\section*{Electron gas fed by a continuous band of surface donors}

\subsection*{Statement}

A barrier of thickness $d$ and permittivity $\varepsilon$ lies on a thick GaN buffer. The coordinate $z$ runs from the free surface, $z=0$, through the interface, $z=d$, into the buffer. The field $F$ counts as positive along $+z$, and $q>0$ is the elementary charge. The interface carries the fixed polarisation charge $+\sigma$ per area, with $\sigma>0$. The surface carries $-\sigma$ when all its donors are occupied; this sum includes the bound charge and any fixed compensating charge there. The sheet density $n_s$ counts electrons per area.

The premises are as follows.
\begin{enumerate}
\item The field vanishes outside the surface and in the buffer below the electron gas. The gas is a charge sheet at $z=d$, and the barrier contains no space charge.
\item Surface donors are neutral when occupied and carry $+q$ when empty. Their density per area and energy is a constant $D$. Their levels begin at an energy $E_0$ below the barrier's conduction-band edge at the surface and continue downward at least to the Fermi level $E_F$. Levels above $E_F$ are empty and levels below it are filled (occupation at zero temperature).
\item Surface and channel share one Fermi level. The Fermi energy of the channel is neglected: when $n_s>0$, the GaN conduction-band edge at the interface is set equal to $E_F$. The conduction-band offset is $\Delta E_c$, with $0<\Delta E_c<E_0$.
\end{enumerate}

Let $q\phi_b$ be the height of the barrier's conduction-band edge above $E_F$ at the surface. Whenever the numerator below is positive,
\begin{equation}
q\phi_b=E_0+\frac{n_s}{D},\qquad
n_s=\frac{q\sigma d/\varepsilon-(E_0-\Delta E_c)}{q^2d/\varepsilon+1/D}.
\label{eq:main}
\end{equation}
With two lengths, the same density reads
\begin{equation}
n_s=\frac{\sigma}{q}\,\frac{d-d_0}{d+d_D},\qquad
d_0=\frac{\varepsilon(E_0-\Delta E_c)}{q\sigma},\qquad
d_D=\frac{\varepsilon}{q^2D}.
\label{eq:lengths}
\end{equation}
For $d\le d_0$ there is no electron gas. The limit $D\to\infty$ pins the surface at $q\phi_b=E_0$. The problems below prove these statements in turn.

\subsection*{Problem 1: band drop across the barrier}

Show that the donors supply one electron for each electron in the gas, and that
\begin{equation}
q\phi_b=\Delta E_c+\frac{q(\sigma-qn_s)d}{\varepsilon}.
\label{eq:drop}
\end{equation}

\paragraph{Solution.}
Across a charge sheet, the product of permittivity and field jumps by the sheet charge, where the polarisation charge is counted in that charge. The field below the gas is zero, so the interface gives
\begin{equation}
0-\varepsilon F=\sigma-qn_s
\quad\Longrightarrow\quad
F=-\frac{\sigma-qn_s}{\varepsilon}.
\end{equation}
Let $N_+$ be the density of empty donors. The field outside the surface is zero as well, so the surface gives
\begin{equation}
\varepsilon F-0=-\sigma+qN_+ .
\end{equation}
Comparison of the two conditions yields $N_+=n_s$.

An electron has the potential energy $-q$ times the electrostatic potential, so the band edge has the slope $dE_c/dz=qF$. Integration through the barrier gives
\begin{equation}
E_c(0)-E_c(d^-)=-qFd=\frac{q(\sigma-qn_s)d}{\varepsilon}.
\end{equation}
On the barrier side of the interface the edge lies $\Delta E_c$ above the GaN edge, which is at $E_F$. Hence $E_c(d^-)=E_F+\Delta E_c$. Insertion of this value and of $E_c(0)=E_F+q\phi_b$ gives Eq.~(\ref{eq:drop}).

\subsection*{Problem 2: barrier height set by the donors}

Show that a donor band that has lost $n_s$ electrons per area fixes the barrier at $q\phi_b=E_0+n_s/D$.

\paragraph{Solution.}
Measure the depth $E$ of a donor level downward from the conduction-band edge at the surface. The Fermi level then lies at depth $q\phi_b$. A donor is empty when its level is above the Fermi level, that is, when $E_0<E<q\phi_b$. For $q\phi_b\ge E_0$ the density of empty donors is
\begin{equation}
N_+=\int_{E_0}^{q\phi_b}D\,dE=D\,(q\phi_b-E_0).
\end{equation}
Problem 1 gives $N_+=n_s$, and solving for $q\phi_b$ gives the stated barrier. Each further electron must come from a deeper level, so the barrier grows with $n_s$ at the rate $1/D$.

\subsection*{Problem 3: density of the electron gas}

Combine the two expressions for the barrier and derive Eqs.~(\ref{eq:main}) and (\ref{eq:lengths}).

\paragraph{Solution.}
Equating the barriers of Problems 1 and 2 gives
\begin{equation}
E_0+\frac{n_s}{D}=\Delta E_c+\frac{q\sigma d}{\varepsilon}-\frac{q^2d}{\varepsilon}\,n_s .
\end{equation}
The terms in $n_s$ are collected on the left:
\begin{equation}
n_s\left(\frac{q^2d}{\varepsilon}+\frac1D\right)=\frac{q\sigma d}{\varepsilon}-(E_0-\Delta E_c).
\end{equation}
Division by the bracket gives Eq.~(\ref{eq:main}). The right-hand side equals $(q\sigma/\varepsilon)(d-d_0)$, and the bracket equals $(q^2/\varepsilon)(d+d_D)$. Their quotient is Eq.~(\ref{eq:lengths}). The density is positive for $d>d_0$.

\subsection*{Problem 4: the same density from minimum energy}

Start with all donors filled and an empty channel, and transfer $n$ electrons per area to the channel. Show that the energy is lowest at the density of Eq.~(\ref{eq:main}) if $d>d_0$, and at $n=0$ if $d\le d_0$.

\paragraph{Solution.}
Suppose that $x$ electrons per area have been transferred. The highest filled donor lies at $E_c(0)-E_0-x/D$. By the band drop of Problem 1, the channel edge lies at $E_c(0)-q(\sigma-qx)d/\varepsilon-\Delta E_c$. The next electron therefore costs the difference
\begin{equation}
w(x)=E_0-\Delta E_c+\frac{x}{D}-\frac{q(\sigma-qx)d}{\varepsilon}.
\end{equation}
Integration from $0$ to $n$ gives the energy per area
\begin{equation}
W(n)=(E_0-\Delta E_c)\,n+\frac{n^2}{2D}
+\frac{d}{2\varepsilon}\left[(\sigma-qn)^2-\sigma^2\right].
\end{equation}
The first two terms are the cost of taking electrons from the donor band to the channel at zero field. The last term is the change in field energy. The second derivative,
\begin{equation}
\frac{d^2W}{dn^2}=\frac1D+\frac{q^2d}{\varepsilon}>0,
\end{equation}
makes $W$ convex. Its stationary point $w(n)=0$ is the linear equation of Problem 3. For $d>d_0$ this point lies at positive $n$ and is the minimum. For $d\le d_0$ the initial cost $w(0)=(q\sigma/\varepsilon)(d_0-d)$ is not negative, so $W$ rises for all $n>0$ and the channel stays empty.

\subsection*{Problem 5: surface pinning and thickness}

Find the limit $D\to\infty$ at fixed $d>d_0$, the reduction of the density at finite $D$, and the behaviour with growing thickness.

\paragraph{Solution.}
As $D\to\infty$, the length $d_D$ tends to zero, and Eq.~(\ref{eq:lengths}) becomes
\begin{equation}
n_{\rm pin}=\frac{\sigma}{q}\left(1-\frac{d_0}{d}\right).
\end{equation}
Since $n_s<\sigma/q$ for every $D$, the term $n_s/D$ vanishes in this limit and $q\phi_b\to E_0$. This is the pinned surface. For finite $D$, division of Eq.~(\ref{eq:lengths}) by $n_{\rm pin}$ gives
\begin{equation}
\frac{n_s}{n_{\rm pin}}=\frac{d}{d+d_D}.
\label{eq:ratio}
\end{equation}
The threshold $d_0$ does not contain $D$, because no donor has yet been emptied there. Above threshold, the finite donor density lowers $n_s$ by the factor in Eq.~(\ref{eq:ratio}). At $d=d_D$ the density is half its pinned value, provided that $d_D>d_0$.

The derivative with respect to thickness is
\begin{equation}
\frac{\partial n_s}{\partial d}=\frac{\sigma}{q}\,\frac{d_0+d_D}{(d+d_D)^2}>0 .
\end{equation}
The density thus rises with thickness. If the donor band extends deep enough, it tends to $\sigma/q$ as $d\to\infty$, and the barrier tends to $E_0+\sigma/(qD)$.

\subsection*{Problem 6: a thin AlN barrier}

A model AlN barrier on GaN, grown along the $c$ axis, has the surface-donor density $D=$ 2 × 10¹³ cm$^{-2}$\,eV$^{-1}$. Its assumed parameters are $\sigma/q=$ 6 × 10¹³ cm$^{-2}$, $E_0=$ 3.0 eV and $\Delta E_c=$ 1.8 eV. The donor band is assumed to reach down to the valence-band edge. Find the electron density and the surface barrier for thicknesses of 2, 3 and 4 nm, and compare them with a pinned surface.

\paragraph{Solution.}
The field points along $c$, so $\varepsilon=\varepsilon_r\varepsilon_0$ with the static dielectric constant parallel to $c$, $\varepsilon_r=$ 9.21 (compiled value, Feneberg 2013). The two lengths are
\begin{center}
$d_0=$ 1.02 nm, \qquad $d_D=$ 2.54 nm.
\end{center}
All three thicknesses exceed $d_0$, so an electron gas forms in each case. Equations~(\ref{eq:lengths}) and (\ref{eq:main}) and the pinned limit give the following values.

\begin{center}
\begin{tabular}{cccc}
$d$ (nm) & $n_s$ (cm$^{-2}$) & $q\phi_b$ (eV) & $n_{\rm pin}$ (cm$^{-2}$)\\
\hline
2 & 1.30 × 10¹³ & 3.65 & 2.95 × 10¹³\\
3 & 2.14 × 10¹³ & 4.07 & 3.96 × 10¹³\\
4 & 2.73 × 10¹³ & 4.37 & 4.47 × 10¹³
\end{tabular}
\end{center}

For the barrier of 3 nm, the ratio in Eq.~(\ref{eq:ratio}) is 0.541. The donor band places the surface edge 1.07 eV higher than a surface pinned at $E_0$ would. The field has the magnitude 0.757 V/nm and points towards the surface. Over the barrier thickness it produces a band drop of 2.27 eV. Adding $\Delta E_c$ to this drop returns the tabulated $q\phi_b$, as Eq.~(\ref{eq:drop}) requires.

Barrier thickness $d$ is varied in the plot of $n_s$ and $n_{\rm pin}$, with $\sigma/q=$ 6 × 10¹³ cm$^{-2}$, $E_0=$ 3.0 eV, $\Delta E_c=$ 1.8 eV and $\varepsilon_r=$ 9.21 held fixed, and with $D=$ 2 × 10¹³ cm$^{-2}$\,eV$^{-1}$ for $n_s$. Both densities set in at the same threshold $d_0$ and rise towards $\sigma/q$. Above the threshold the curve for finite $D$ stays below that of the pinned surface.

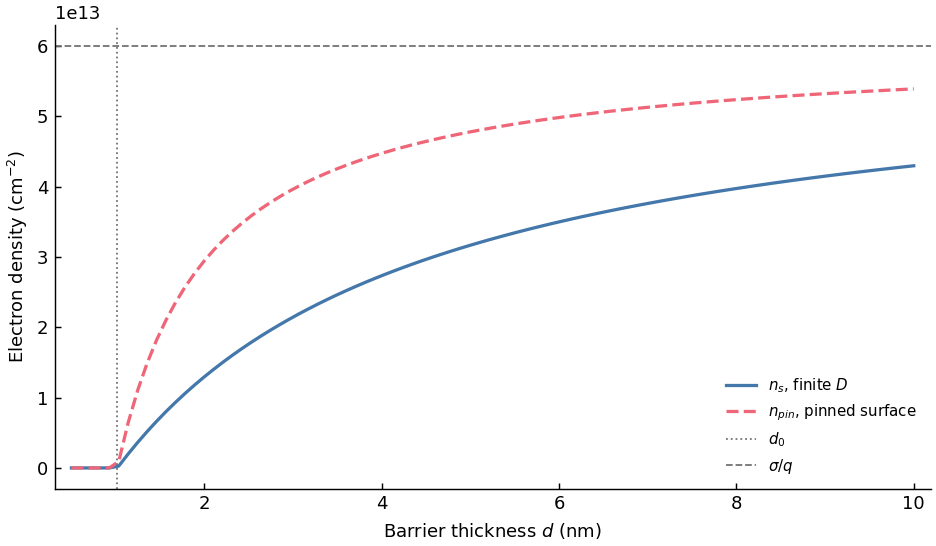

The tabulated barriers are smaller than the band gap of bulk AlN, 6.015 eV (compiled value, Feneberg 2010), which the model adopts. The Fermi level at the surface therefore lies within the assumed donor band and above the valence-band edge. Both band edges fall from the surface to the interface, where the barrier's conduction-band edge is still $\Delta E_c$ above $E_F$. At zero temperature the barrier interior thus holds neither electrons nor holes, in agreement with the first premise. The densities and barriers in the table belong to the model with its assumed $\sigma$, $E_0$ and $\Delta E_c$.